\section*{Reading a line end from its fourth neighbour}

A film of vertical lamellae carries one extra domain pair that stops at a designed line end. The fourth line to the side bends around that end. Six positions along the bent line suffice here to infer how stiff the pattern is against bending, relative to its stiffness against a change of line spacing, and where the pair actually ends. At each \textbf{Predict}, cover the text below and commit to an answer.

\subsection*{The film and the readings}

The model film stands for lamellar PS-b-PMMA with period $L_0=25$~nm, taken as known. One period holds one PS and one PMMA domain. The axis $x$ is normal to the lines and $y$ runs along them. Centres of PMMA domains have reference positions $x=nL_0$, with integer $n$. The domain at $n=0$ is split along its centre, and one full period is inserted on the upper side of the end.

The displacement $u(x,y)$ belongs to the line with reference position $x$, so its actual position is $x+u$. Far below the end, $u=0$. The readings follow the line $n=4$, for which $x=4L_0=100$~nm. The coordinate $Y$ is measured from the drawn end. The actual end lies at an unknown $Y_e$, and $y=Y-Y_e$.

The following values are made for this exercise, in the form that a simulated image of the model film would give, and are rounded as data are.

\begin{center}
\begin{tabular}{ccc}
$i$ & $Y_i$ (nm) & $u_i$ (nm)\\ \hline
1 & $-80$ & 1.1\\
2 & $-40$ & 2.7\\
3 & $0$ & 5.7\\
4 & $40$ & 8.6\\
5 & $80$ & 11.0\\
6 & $120$ & 12.0
\end{tabular}
\end{center}

Each $u_i$ has an independent Gaussian error of standard deviation $\sigma_u=0.10$~nm, rounding included. In addition, the zero of $u$ has a standard error $\sigma_0=0.05$~nm, shared by all six readings. The values of $Y_i$ are taken as free of error.

\subsection*{Step 1: the energy and its equilibrium}

The film is uniform through its thickness and wide enough that its edges exert no influence. The guide fixes the line end and exerts no force on the neighbouring lines. Per unit thickness, the model energy is
\begin{equation}
F=\frac12\int\!\!\int\left[B\left(\frac{\partial u}{\partial x}\right)^2
+K\left(\frac{\partial^2u}{\partial y^2}\right)^2\right]dx\,dy .
\end{equation}
The first term is the cost of changing the line spacing, and the second is the cost of bending the lines.

\textbf{Predict:} can the shape of the lines reveal $B$ and $K$ separately?

Set the first variation of $F$ to zero and integrate by parts, once in the first term and twice in the second. Away from the inserted pair,
\begin{equation}
\frac{\partial^2u}{\partial x^2}=\lambda^2\frac{\partial^4u}{\partial y^4},
\qquad \lambda=\sqrt{K/B}.
\end{equation}
Multiplying $B$ and $K$ by the same factor leaves this equation unchanged. The shape therefore gives the length $\lambda$, hence the ratio $K/B$, but neither modulus alone.

\subsection*{Step 2: the condition beside the inserted pair}

\textbf{Predict:} what is $u$ just to the right of $x=0$, above and below the end?

Reflection in the line $x=0$ reverses the displacement, so $u$ is odd in $x$. Below the end the material is continuous, and an odd continuous function vanishes at $x=0$. Above the end the two sides are separated by one extra period, of which each side takes half:
\begin{equation}
u(0^+,y)=\begin{cases}0,&y<0,\\ L_0/2,&y>0.\end{cases}
\end{equation}
Because $u$ is odd in $x$, its derivative $\partial u/\partial x$ is even. The stress $B\,\partial u/\partial x$ thus matches across $x=0$, as equilibrium requires.

\subsection*{Step 3: from a step to a smooth bend}

For $x>0$, insert a wave $f(x)e^{iqy}$ into the equilibrium equation. It gives $f''=\lambda^2q^4f$, with solutions $e^{\pm\lambda q^2x}$ for $q\neq0$.

\textbf{Predict:} which sign survives, and which familiar equation does the surviving wave obey?

The displacement must stay bounded at large $x$, so the decaying wave survives. For $q=0$, the same condition leaves a constant. All surviving waves obey
\begin{equation}
\frac{\partial u}{\partial x}=\lambda\frac{\partial^2u}{\partial y^2}\qquad(x>0).
\end{equation}
This is the diffusion equation, with $x$ in the role of time and $\lambda$ in that of the diffusion coefficient. Its Gaussian kernel spreads the step:
\begin{equation}
u(x,y)=\frac{L_0}{2}\int_0^\infty
\frac{e^{-(y-s)^2/(4\lambda x)}}{\sqrt{4\pi\lambda x}}\,ds .
\end{equation}
With $\mathrm{erf}(z)=(2/\sqrt\pi)\int_0^z e^{-t^2}dt$ and the odd symmetry in $x$, the field on both sides is
\begin{equation}
u(x,y)=\frac{L_0}{4}\,\mathrm{sgn}(x)
\left[1+\mathrm{erf}\!\left(\frac{y}{2\sqrt{\lambda|x|}}\right)\right].
\end{equation}

Check the ends of the curve. On the right, $u$ tends to $0$ far below and to $L_0/2$ far above. On the left, the upper limit is $-L_0/2$. The opening between the two sides is $L_0$, as inserted.

\subsection*{Step 4: a first estimate from two readings}

At the fourth line, define the width
\begin{equation}
w=2\sqrt{4\lambda L_0},\qquad\text{so that}\qquad \lambda=\frac{w^2}{16L_0}.
\end{equation}

\textbf{Predict:} which feature of the curve locates the end, and which one gives $w$?

At $y=0$ the error function vanishes, so the end lies opposite the point where $u=L_0/4=6.25$~nm. Readings 3 and 4 enclose this value. Linear interpolation between them gives $Y_e\approx7.6$~nm.

The slope at that point is
\begin{equation}
\left.\frac{\partial u}{\partial y}\right|_{y=0}=\frac{L_0}{2\sqrt\pi\,w}.
\end{equation}
Equating it to the slope of the chord between readings 3 and 4 gives $w\approx97.3$~nm and $\lambda\approx23.7$~nm. For error-free readings, a chord cannot be steeper than the steepest tangent, which lies at $y=0$. The chord therefore cannot underestimate $w$. The next steps use all six readings.

\subsection*{Step 5: straightening the curve}

\textbf{Predict:} what function of $u_i$ turns the bend into a straight line in $Y_i$?

Define $z_i$ by inverting the error function:
\begin{equation}
\mathrm{erf}(z_i)=\frac{4u_i}{L_0}-1,
\qquad z_i=m\,(Y_i-Y_e),\qquad m=\frac1w .
\end{equation}
The second relation holds for error-free readings. The inverse exists here because every $u_i$ lies between $0$ and $L_0/2$.

The errors do not remain equal. Differentiating the definition of $z_i$ gives
\begin{equation}
\frac{dz_i}{du_i}=\frac{2\sqrt\pi}{L_0}\,e^{z_i^2},
\qquad
\sigma_{z,i}=s\,e^{z_i^2},\qquad s=\frac{2\sqrt\pi\,\sigma_u}{L_0}.
\end{equation}

\textbf{Predict:} which readings should count most in the fit?

A reading deserves a weight proportional to $1/\sigma_{z,i}^2$, so take $p_i=e^{-2z_i^2}$. Readings near the middle of the bend count most. On the flat parts, a small error in $u$ becomes a large error in $z$.

\begin{center}
\begin{tabular}{ccc}
$i$ & $z_i$ & $p_i$\\ \hline
1 & $-0.957$ & 0.160\\
2 & $-0.556$ & 0.539\\
3 & $-0.078$ & 0.988\\
4 & $0.347$ & 0.786\\
5 & $0.831$ & 0.251\\
6 & $1.238$ & 0.047
\end{tabular}
\end{center}

\subsection*{Step 6: the weighted line}

Let $P=\sum p_i$, $\bar Y=\sum p_iY_i/P$ and $\bar z=\sum p_iz_i/P$. Minimising $\sum p_i[z_i-m(Y_i-Y_e)]^2$ gives
\begin{equation}
m=\frac1Q\sum_i p_i(Y_i-\bar Y)z_i,
\qquad Q=\sum_i p_i(Y_i-\bar Y)^2,
\qquad Y_e=\bar Y-\frac{\bar z}{m}.
\end{equation}
The data yield $w=1/m=89.2$~nm, and therefore
\begin{equation}
\lambda=\frac{1}{16L_0m^2}=19.9\ \mathrm{nm},
\qquad Y_e=7.9\ \mathrm{nm}.
\end{equation}

Two checks follow. First, keep this $Y_e$ and minimise the squared differences in $u$ itself, without straightening. The result is $\lambda=19.9$~nm, which differs from the line fit by less than the standard error found in Step 7. Second, compare the scatter with the stated errors:
\begin{equation}
\chi^2=\frac1{s^2}\sum_i p_i\left[z_i-m(Y_i-Y_e)\right]^2=3.5.
\end{equation}
Six readings minus two fitted parameters leave 4 degrees of freedom. With the independent reading errors alone, and to first order in them, $\chi^2$ has mean $4$ and standard deviation $\sqrt8$. The value found lies within one standard deviation of the mean, so the scatter agrees with $\sigma_u$.

$Y$ is varied along the fourth line in the plot, which shows the six readings and the displacement $u$ from the line fit, with $x=100$~nm, $\lambda=19.9$~nm and $Y_e=7.9$~nm held fixed. The curve follows the readings from the foot of the bend to its upper flat part. It crosses $u=L_0/4$ at $Y_e$, to the right of the drawn end at $Y=0$.

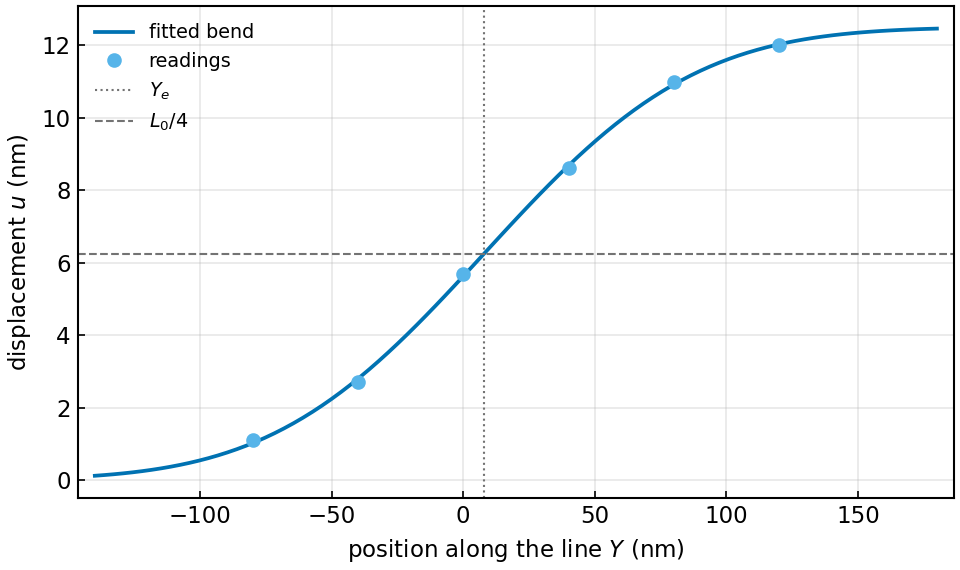

\subsection*{Step 7: independent reading errors}

The weights were computed from the data, so they carry errors too.

\textbf{Predict:} do the errors of the weights matter to first order?

Differentiating the fit conditions with respect to one $p_i$ gives changes in $m$ and $Y_e$ proportional to the residual of that reading. The residual is itself of first order in the errors. The product is of second order, and the weights may be held fixed.

With fixed weights, $m$ and $\bar z$ are linear in the $z_i$, whose variances are $s^2/p_i$. Hence
\begin{equation}
\sigma_m^2=\frac{s^2}{Q},\qquad
\sigma_{\bar z}^2=\frac{s^2}{P},\qquad
\mathrm{cov}(m,\bar z)=\frac{s^2}{PQ}\sum_i p_i(Y_i-\bar Y)=0 .
\end{equation}
Since $\lambda\propto m^{-2}$, its relative error is twice that of $m$. For the end position, differentiate $Y_e=\bar Y-\bar z/m$ and use $\bar z/m=\bar Y-Y_e$:
\begin{equation}
\sigma_\lambda=\frac{2\lambda s}{m\sqrt Q},\qquad
\sigma_{Y}=\frac{s}{m}\sqrt{\frac1P+\frac{(\bar Y-Y_e)^2}{Q}} .
\end{equation}
The values are $\sigma_\lambda=0.70$~nm and $\sigma_Y=0.76$~nm.

\subsection*{Step 8: the shared zero error}

Suppose that every $u_i$ is too large by the same amount $\delta$.

\textbf{Predict:} does this mainly disturb $\lambda$ or $Y_e$?

Each $z_i$ rises by $(2\sqrt\pi\,\delta/L_0)e^{z_i^2}$. Inserting these shifts into the fit gives
\begin{equation}
\delta\bar z=\frac{2\sqrt\pi\,\delta}{L_0P}\sum_i e^{-z_i^2},\qquad
\delta m=\frac{2\sqrt\pi\,\delta}{L_0Q}\sum_i(Y_i-\bar Y)e^{-z_i^2},
\end{equation}
\begin{equation}
\delta\lambda=-\frac{2\lambda}{m}\,\delta m,\qquad
\delta Y_e=-\frac{\delta\bar z}{m}+\frac{\bar z}{m^2}\,\delta m .
\end{equation}
All terms in $\delta\bar z$ have the same sign. In $\delta m$, readings on opposite sides of $\bar Y$ work against each other. For $\delta=\sigma_0$ the shifts are $\delta\lambda=-0.045$~nm and $\delta Y_e=-0.85$~nm. The zero error thus moves the inferred end by more than the independent errors do, while its effect on $\lambda$ is smaller than $\sigma_\lambda$.

The zero error is independent of the reading errors, so the two contributions add in quadrature:
\begin{equation}
\lambda=(19.9\pm0.7)\ \mathrm{nm},\qquad
Y_e=(7.9\pm1.1)\ \mathrm{nm}.
\end{equation}
The inferred $Y_e$ is positive by more than three standard errors. The inserted pair occupies $Y>Y_e$, so it stops short of its drawn end.

\subsection*{Step 9: what the quadratic energy assumes}

The errors above are those of the quadratic model. Geometry shows what this model omits. Two neighbouring lines are $L_0(1+\partial u/\partial x)$ apart along $x$. Their normal distance is smaller by the cosine of the tilt. To leading order in each derivative, the relative change of spacing is
\begin{equation}
\frac{\partial u}{\partial x}-\frac12\left(\frac{\partial u}{\partial y}\right)^2 .
\end{equation}

\textbf{Predict:} does the second term lose importance relative to the first on more distant lines?

At fixed $x$, the second term peaks at $y=0$ with magnitude $L_0^2/(32\pi\lambda x)$. The first peaks in magnitude at $|y|=\sqrt{2\lambda x}$, with $L_0/(4x\sqrt{2\pi e})$. Their ratio is
\begin{equation}
\rho=\frac{\sqrt{2e}}{8\sqrt\pi}\,\frac{L_0}{\lambda}=0.21.
\end{equation}
The distance $x$ cancels, so moving to a farther line does not reduce this ratio. The simulated film has the quadratic energy by definition, and its inferred $\lambda$ belongs to that energy. For a film whose energy contains the tilt term, the stated errors do not include the resulting model error.

\subsection*{Step 10: carry the result to another line}

\textbf{Predict:} how wide is the bend nine periods from the end, and where is its midpoint?

The width grows as $\sqrt{\lambda|x|}$. From four to nine periods it grows by the factor $\sqrt{9/4}=3/2$, to $134$~nm. The midpoint stays at $Y=Y_e$, because $u=L_0/4$ at $y=0$ for every $x>0$.

The same fit also gives the ratio of the moduli, $K/B=\lambda^2=396$~nm$^2$. Its relative standard error is twice that of $\lambda$, or $7.0$ per cent.